# Series resonance of a plasma slab between vacuum sheaths

## Problem

A silane deposition reactor is modelled as a uniform plasma slab of thickness $d$ = 1 cm and electron density $n$ = 2 × 10¹⁵ m⁻³ between plane electrodes of assumed area $A$ = 100 cm². Two sheaths, treated as vacuum gaps of fixed total thickness $s$ = 4 mm, separate the slab from the electrodes. The electrons are cold, collisionless and unmagnetised, and the ions are immobile. The fields are electrostatic, one-dimensional and weak enough for a linear response.

(a) Derive the reactance $X(\omega)$ between the electrodes.

(b) Find the frequency at which it vanishes, and the ranges in which it is capacitive or inductive.

(c) Evaluate $X$ at 13.56 MHz.

(d) Find the sheath and slab voltages at resonance for a current amplitude $I_0$ = 0.2 A.

Use $e$ = 1.602 × 10⁻¹⁹ C, $m_e$ = 9.109 × 10⁻³¹ kg and $\varepsilon_0$ = 8.854 × 10⁻¹² F/m.

## Solution

**(a)** Let all oscillating quantities vary as $\exp(i\omega t)$ and write the impedance as $Z=iX$, so that $X<0$ is capacitive. In the slab field $E_p$, the electron velocity $u$ obeys

$$i\omega m_e u=-eE_p .$$

The sum of the conduction and displacement current densities is

$$J=-enu+i\omega\varepsilon_0E_p=i\omega\varepsilon_0\varepsilon_pE_p ,$$

where

$$\varepsilon_p=1-\frac{\omega_p^2}{\omega^2},\qquad \omega_p=\sqrt{\frac{ne^2}{\varepsilon_0m_e}} .$$

Charge conservation and Gauss's law make $J$ independent of position in one dimension. Both sheaths therefore have the same field $E_s$, with $J=i\omega\varepsilon_0E_s$. The voltage between the electrodes is

$$V=E_ss+E_pd=\frac{J}{i\omega\varepsilon_0}\left(s+\frac{d}{\varepsilon_p}\right).$$

With $Z=V/(JA)$, the reactance is the sum of a sheath term and a slab term:

$$X=X_s+X_p,\qquad X_s=-\frac{s}{\omega\varepsilon_0A},\qquad X_p=-\frac{d}{\omega\varepsilon_0\varepsilon_pA}. \tag{1}$$

Over a common denominator this becomes

$$X=-\frac{s+d}{\omega\varepsilon_0A}\,\frac{\omega^2-\omega_p^2\,s/(s+d)}{\omega^2-\omega_p^2}. \tag{2}$$

**(b)** The numerator of (2) vanishes at the series resonance

$$\boxed{\omega_r=\omega_p\sqrt{\frac{s}{s+d}}}$$

Since $s/(s+d)<1$, the resonance lies below the electron plasma frequency.

The data give $\omega_p$ = 2.52 × 10⁹ rad/s, or $f_p=\omega_p/2\pi$ = 401.5 MHz. With $s+d$ = 14 mm, the square root equals 0.5345. Hence $\omega_r$ = 1.35 × 10⁹ rad/s and

$f_r$ = 0.5345 × 401.5 MHz = **215 MHz**.

The signs of the numerator and denominator in (2) show that the discharge is capacitive for $\omega<\omega_r$, inductive for $\omega_r<\omega<\omega_p$, and capacitive again for $\omega>\omega_p$.

The plot below shows $X$ and its two terms from (1) at frequencies below $f_p$, for $n$ = 2 × 10¹⁵ m⁻³, $d$ = 1 cm, $s$ = 4 mm and $A$ = 100 cm². At low frequency the negative sheath term dominates, but it shrinks in magnitude as $1/\omega$, while the positive slab term grows as the frequency approaches $f_p$. The two cancel at $f_r$ = 215 MHz, where $X$ passes through zero and the discharge turns from capacitive to inductive.

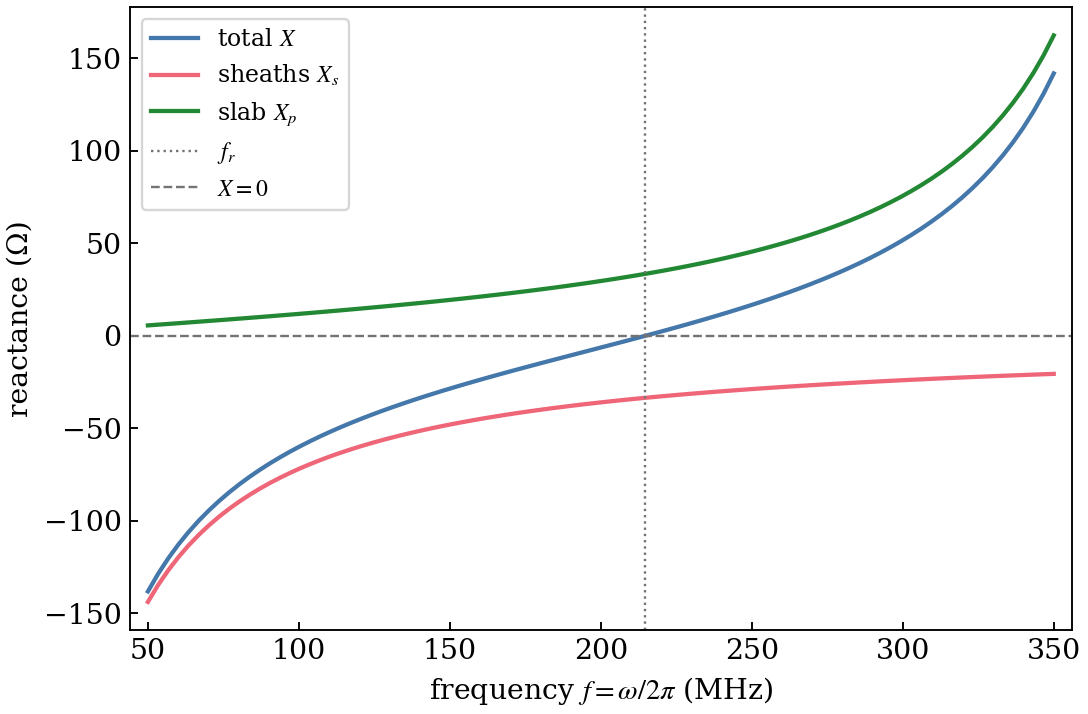

**(c)** At 13.56 MHz, $\omega$ = 8.52 × 10⁷ rad/s and $\varepsilon_p$ = −876. Equation (1) gives $X_s$ = -530.2 Ω and $X_p$ = +1.5 Ω, so

$X$ = **-528.7 Ω**.

The slab is inductive because $\varepsilon_p<0$, but it cancels just 0.29 % of the sheath reactance. The discharge is capacitive, as $\omega<\omega_r$ requires.

**(d)** At resonance $s+d/\varepsilon_p=0$, so $\varepsilon_p=-d/s$ = −2.5. Equation (1) then gives

$X_p=-X_s=s/(\omega_r\varepsilon_0A)$ = 33.5 Ω.

The voltage amplitude across the two sheaths together is

$I_0|X_s|$ = 0.2 A × 33.5 Ω = **6.70 V**.

The slab field is $E_p=E_s/\varepsilon_p=-(s/d)E_s$, so $E_pd=-E_ss$. The slab voltage has the same amplitude, **6.70 V**, and the opposite phase. The two voltages cancel, and the current flows with zero voltage between the electrodes.